## The Van Vleck amplitude and the inversion of photodetachment rings

### Hamilton–Jacobi and transport equations

A particle of mass $m$ moves in $f$ Cartesian dimensions with $H=p^2/2m+V(q)$, and stationary states carry the factor $e^{-iEt/\hbar}$. Inserting $\psi=Ae^{iS/\hbar}$, with $A$ and $S$ real and independent of $\hbar$, into $H\psi=E\psi$ gives

$$\left[\frac{|\nabla S|^2}{2m}+V-E\right]A-\frac{i\hbar}{2A}\nabla\cdot\left(\frac{A^2\nabla S}{m}\right)-\frac{\hbar^2}{2m}\nabla^2A=0 .$$

The semiclassical approximation, a premise of all that follows, drops the last term. The orders $\hbar^0$ and $\hbar^1$ then give the Hamilton–Jacobi and transport equations,

$$H(q,\nabla S)=E,\qquad \nabla\cdot(A^2v)=0,\qquad v=\nabla S/m . \tag{1}$$

Let $S(q,I)$ be a complete integral: a solution with energy $E(I)$ and $f$ parameters $I_j$, for which $M_{ij}=\partial^2S/\partial q_i\partial I_j$ has a determinant $D\neq0$. Define $\theta_j=\partial S/\partial I_j$. Differentiating the Hamilton–Jacobi equation with respect to $I_j$ and then $q_i$ gives, with repeated indices summed,

$$v_kM_{kj}=\frac{\partial E}{\partial I_j},\qquad (v\cdot\nabla)M_{ij}=-\frac{\partial v_k}{\partial q_i}M_{kj}.$$

The first relation says that each $\theta_j$ advances at the constant rate $\partial E/\partial I_j$. The second, with Jacobi's formula for the derivative of a determinant, gives $v\cdot\nabla D=-D\,\nabla\cdot v$, that is, $\nabla\cdot(Dv)=0$. Any solution of the transport equation therefore obeys $v\cdot\nabla(A^2/|D|)=0$, so that

$$A^2=C\left|\det\frac{\partial^2S}{\partial q\,\partial I}\right|=C\left|\det\frac{\partial\theta}{\partial q}\right| , \tag{2}$$

with $C$ constant along each trajectory. This is the Van Vleck amplitude. It applies to each branch of $S$ away from the caustics, where $D$ diverges.

If $f$ independent integrals of motion in involution have a compact connected level set, that set is a torus (Liouville–Arnold theorem), and $I,\theta$ can be taken as actions and angles. With $C=(2\pi)^{-f}$, Eq. (2) reads $A^2d^fq=d^f\theta/(2\pi)^f$: it is the projection onto $q$ of a uniform normalised density on the torus. For rationally independent frequencies each trajectory is dense in the torus, and a continuous $C$ must be constant on it.

### Photodetachment in a uniform field

We model H⁻ as an electron bound in an s state to a pointlike atom, which stays at rest at the origin and exerts no force after detachment. Light polarised along $x$ releases electrons of energy $\varepsilon=mv_0^2/2$ at the rate $\Gamma$. By the dipole selection rule their amplitude in the direction of the unit vector $n$ is proportional to $n_x$, and the rate per solid angle is $3\Gamma n_x^2/4\pi$.

A field of strength $\mathcal E$ exerts the force $F=e\mathcal E=ma$ along $+z$, so $V=-Fz$. The trajectories are $q=v_0tn+\tfrac12at^2\hat z$, with $n_z=\cos\beta$. Put $\rho^2=x^2+y^2$, $r^2=\rho^2+z^2$, $\ell=\varepsilon/F$ and

$$u=z+2\ell+r,\qquad w=z+2\ell-r .$$

The condition $|n|=1$ reads $\rho^2+(z-at^2/2)^2=v_0^2t^2$. For $w>0$ it has two positive roots, whose flight times and actions $S=\int mv^2dt$ are

$$t_\pm=\frac{\sqrt u\pm\sqrt w}{\sqrt a},\qquad S_\pm=\frac{\sqrt{mF}}{3}\left(u^{3/2}\pm w^{3/2}\right). \tag{3}$$

The two branches meet on the caustic $w=0$.

Displacing the source to $(x',y',0)$ makes $S_\pm$ a complete integral with $I=(x',y',\varepsilon)$ and $\theta=(-p_x,-p_y,t)$, wherever $\cos\beta\ne0$. The volume and momentum elements are

$$d^3q=v_0^2t^2\,|n\cdot v|\,dt\,d\Omega,\qquad dp_x\,dp_y=m^2v_0^2\,|\cos\beta|\,d\Omega ,$$

and at the two arrival times

$$n\cdot v=v_0+at_\pm\cos\beta_\pm=\mp\frac{a}{v_0}\sqrt{uw}. \tag{4}$$

The motion is unbounded, and the source fixes $C$ through $A^2d^3q=(3\Gamma n_x^2/4\pi)\,dt\,d\Omega$. This gives $C=3\Gamma n_x^2/(4\pi m^2v_0^2|\cos\beta|)$. With $n_x=x/v_0t$,

$$|D_\pm|=\frac{m^2v_0|\cos\beta_\pm|}{a\,t_\pm^2\sqrt{uw}},\qquad A_\pm^2=\frac{3\Gamma x^2}{4\pi v_0^3\,a\,t_\pm^4\sqrt{uw}} . \tag{5}$$

Along a trajectory $n\cdot v$ starts at $v_0$ and is linear in $t$. By Eq. (4) it has passed through one simple zero on the longer path and none on the shorter. Maslov's rule assigns the phase $-\pi/2$ to such a passage through a caustic. Both amplitudes have the sign of $x$, so $A_+A_->0$ for $x\neq0$, and

$$|\psi|^2=A_-^2+A_+^2+2A_+A_-\sin\Phi,\qquad \Phi=\frac{S_+-S_-}{\hbar}=\frac23\left(\frac wb\right)^{3/2},$$

where $b=(\hbar^2/mF)^{1/3}$.

On a detector plane $z=L$ we define the dark rings by $\sin\Phi=-1$, that is, $\Phi=2\pi(k-\tfrac14)$, with $k=1,2,\dots$ counted inward from the caustic. For a ring of radius $\rho_k$ put $r_k=\sqrt{L^2+\rho_k^2}$ and $s_k=r_k-L$. Since $w=2\ell-s_k$ there,

$$s_k=2\ell-b\,g_k,\qquad g_k=\left[3\pi\left(k-\tfrac14\right)\right]^{2/3}. \tag{6}$$

### The inverse problem

The radii below are made for this exercise. They are read along the $x$ direction at $L$ = 500 mm, are rounded to the nearest micrometre, and have independent errors of standard deviation $\sigma_\rho$ = 0.002 mm. The ring numbers are taken as known. The task is to find $\varepsilon$ and $\mathcal E$ with their errors.

All errors are propagated to first order, so $s_k$ has the error $\sigma_k=(\rho_k/r_k)\sigma_\rho$. The last three columns follow from the first two.

| $k$ | $\rho_k$ (mm) | $g_k$ | $s_k$ (nm) | $\sigma_k$ (nm) |
|---|---|---|---|---|
| 3 | 0.818 | 8.758 | 669.1 | 3.3 |
| 4 | 0.749 | 10.770 | 561.0 | 3.0 |
| 5 | 0.675 | 12.608 | 455.6 | 2.7 |
| 6 | 0.595 | 14.321 | 354.0 | 2.4 |
| 7 | 0.517 | 15.936 | 267.3 | 2.1 |
| 8 | 0.421 | 17.474 | 177.2 | 1.7 |

Equation (6) is a straight line in $g_k$. Take weights $W_k=\sigma_k^{-2}$, denote weighted means by bars, and set $Q=\sum W_k(g_k-\bar g)^2$. Minimising $\chi^2=\sum W_k(s_k-2\ell+bg_k)^2$ gives

$$b=-\frac1Q\sum_kW_k(g_k-\bar g)s_k,\qquad 2\ell=\bar s+b\bar g . \tag{7}$$

The data yield $\bar g$ = 14.63, $\bar s$ = 339.4 nm, $b$ = 56.70 nm and $2\ell$ = 1169 nm, with $\chi^2$ = 4.8 for four degrees of freedom. The parameters follow from the definitions of $b$ and $\ell$:

$$F=\frac{\hbar^2}{mb^3},\qquad \varepsilon=\frac{\hbar^2\ell}{mb^3}. \tag{8}$$

The position $x$ on the detector is varied in the figure, at $y=0$ and $L$ = 500 mm, to show $|\psi|^2$ for the fitted $b$ and $\ell$, in units of $A_-^2+A_+^2$ at $\rho_5$. The density oscillates about the sum $A_-^2+A_+^2$ of Eq. (5), which vanishes at $x=0$ and grows towards the caustic at 1.08 mm, just beyond the plotted range. The six radii of the table, marked at zero height, fall at the minima $k=3$ to $8$, counted inward.

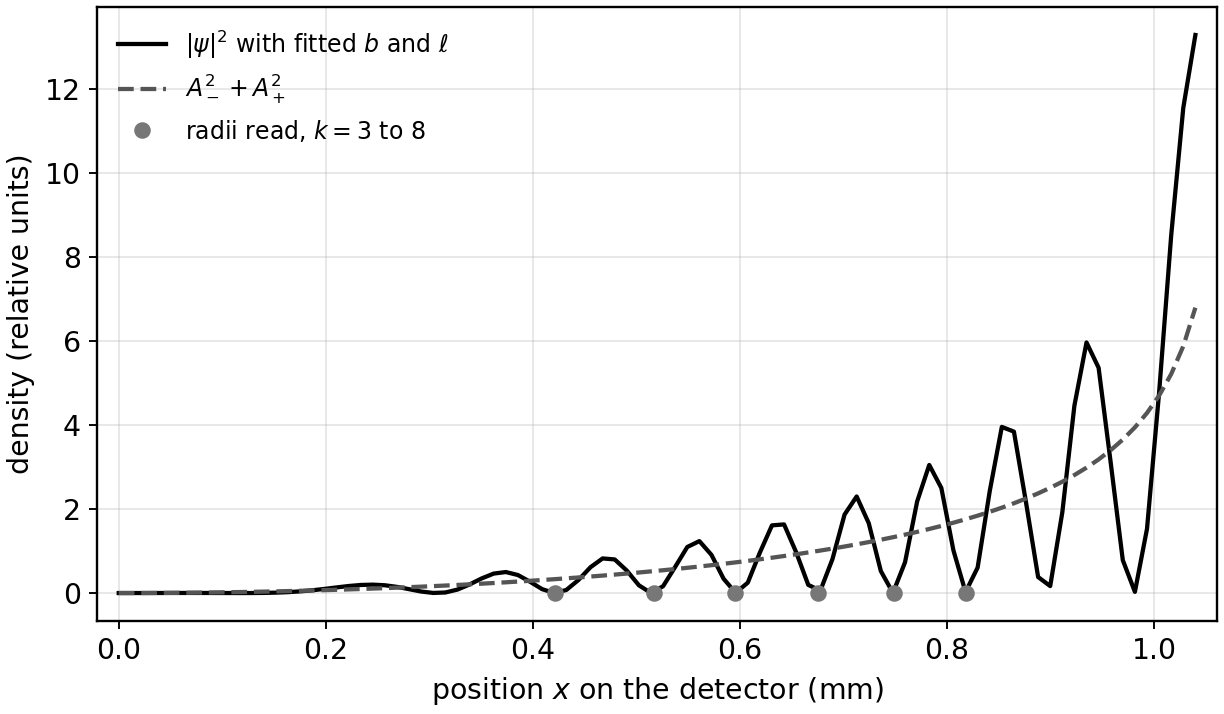

### Random errors

Both $\bar s$ and $b$ are linear in the $s_k$, with variances $\sigma_{\bar s}^2=1/\sum W_k$ and $\sigma_b^2=1/Q$. Their covariance is proportional to $\sum W_k(g_k-\bar g)$, which vanishes. Here $\sigma_{\bar s}$ = 0.95 nm and $\sigma_b$ = 0.34 nm. Varying Eqs. (7) and (8) gives

$$\frac{\delta F}{F}=-\frac{3\,\delta b}{b},\qquad \frac{\delta\varepsilon}{\varepsilon}=\frac{\delta\bar s}{2\ell}-\left(\frac3b-\frac{\bar g}{2\ell}\right)\delta b ,$$

and the uncorrelated contributions add in quadrature. The parameters of the model are thus

- $\mathcal E$ = 418.0 ± 7.5 V/m,
- $\varepsilon$ = 0.2443 ± 0.0033 meV.

Their correlation coefficient is $(3/b-\bar g/2\ell)\,\sigma_b\,\varepsilon/\sigma_\varepsilon$ = 0.9982. The errors therefore largely cancel in the ratio

$$R=\frac{2\ell}{b}=2\varepsilon\left(\frac{m}{\hbar^2F^2}\right)^{1/3}=\bar g+\frac{\bar s}{b},\qquad \sigma_R^2=\frac{\sigma_{\bar s}^2}{b^2}+\frac{\bar s^2\sigma_b^2}{b^4}.$$

Its value is 20.61, with a relative error of 0.19 %, against 1.4 % for $\varepsilon$.

### Errors of scale

Let all radii share a relative error $\eta_\rho$, and let $L$ have a relative error $\eta_L$. From the definition of $s_k$,

$$\frac{\delta s_k}{s_k}=\left(1+\frac{L}{r_k}\right)\eta_\rho-\frac{L}{r_k}\eta_L .$$

In these data $1-L/r_k$ is at most 1.3 × 10⁻⁶, and we set $L/r_k=1$. Every $s_k$ then changes by the same fraction $\kappa=2\eta_\rho-\eta_L$, and so do $\ell$ and $b$. The points still lie on a line, while Eq. (8) gives

$$\frac{\delta F}{F}=-3\kappa,\qquad \frac{\delta\varepsilon}{\varepsilon}=-2\kappa,\qquad \delta R=0 .$$

A magnification error of 0.34 % thus shifts $\varepsilon$ by as much as its random error.

An independent reading of the field removes this dependence on scale, because the energy can then be taken from $R$:

$$\varepsilon=\frac R2\left(\frac{\hbar^2F^2}{m}\right)^{1/3},\qquad \left(\frac{\sigma_\varepsilon}{\varepsilon}\right)^2=\left(\frac{\sigma_R}{R}\right)^2+\left(\frac{2\sigma_F}{3F}\right)^2 .$$

Take the reading $\mathcal E$ = 416 ± 1 V/m, also made for the exercise, which lies within one standard deviation of the fitted field. It gives $\varepsilon$ = 0.2435 ± 0.0006 meV, a relative error of 0.25 % to which $\eta_\rho$ and $\eta_L$ do not contribute at this order.